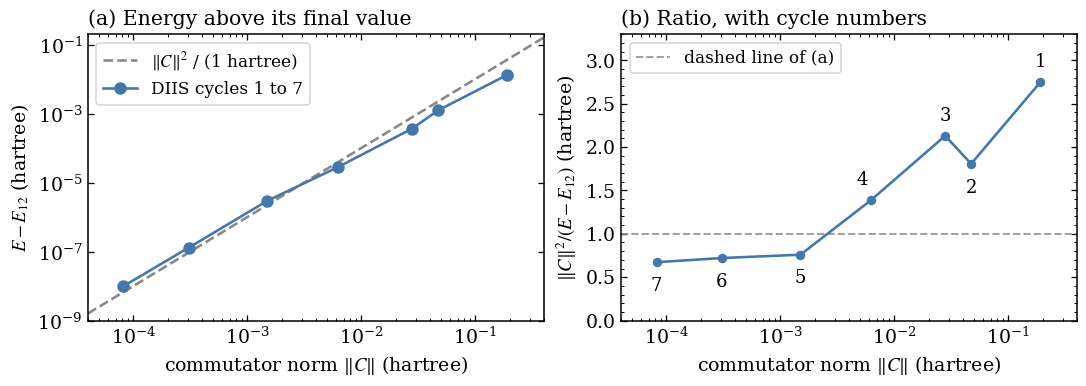

1. **Slope first.** In (a), the lower-left points run nearly parallel to the dashed line, which has slope two. The run is restricted Hartree–Fock for formaldehyde in 6-31G, started from PBE orbitals. Here $C=[H,P]$, with $H$ the Fock matrix and $P$ the projector on the occupied spatial orbitals, and $E_{12}$ is the energy at cycle 12. Since $C$ is proportional to the energy gradient, slope two marks a quadratic basin.

2. **Then the offset.** With the slope fixed, the remaining information is the vertical distance from the dashed line, which (b) shows as a ratio in hartree. Rotate one doubly occupied orbital by a small angle $\theta$ into an empty one, with stiffness $\Delta$:
$$E-E_{12}\approx 2\Delta\theta^2,\qquad \|C\|^2\approx 2\Delta^2\theta^2 .$$
The unknown angle cancels, and the ratio is $\Delta$ itself.

3. **Read the shelf.** The three leftmost points in (b) lie near 0.7 hartree, or about 19 eV. This is the hidden parameter: the effective curvature of the energy along the remaining error. It is not a bare orbital gap, because it includes the response of $H$ to the rotation.

4. **Ask whose stiffness it is.** With many normal modes of orbital rotation, the quadratic ratio becomes
$$\frac{\|C\|^2}{E-E_{12}}=\frac{\sum_m e_m\Delta_m}{\sum_m e_m},$$
where $e_m$ is the energy still stored in mode $m$. For a minimum, such a mean cannot lie below its smallest member. The shelf therefore places an upper limit on the softest mode that contributes: its stiffness is at most about 0.7 hartree.

5. **Find the reversal.** Follow the cycle numbers from right to left. At one step the norm falls but the ratio rises. A single harmonic mode would hold the ratio constant; a changing mixture can move it either way, as DIIS removes some error components faster than others. The higher ratios on the right would fit an early error richer in stiff modes, but terms beyond second order may also contribute there, and these points do not separate the two.

6. **Distrust the last small step.** At cycle 7 the energy difference is only $1.0\times10^{-8}$ hartree, taken from energies rounded to $10^{-9}$. Rounding alone can shift that ratio by about a tenth, so the slight descent from 6 to 7 is not resolved. The shelf is.

7. **Use the parameter.** On the shelf, $E-E_{12}\approx\|C\|^2/(0.7\ \text{hartree})$. A norm of $10^{-4}$ hartree then means an energy error of about $1.4\times10^{-8}$ hartree. Applied to cycle 1, the same conversion would overestimate the error about fourfold, as the height of that point above the shelf shows.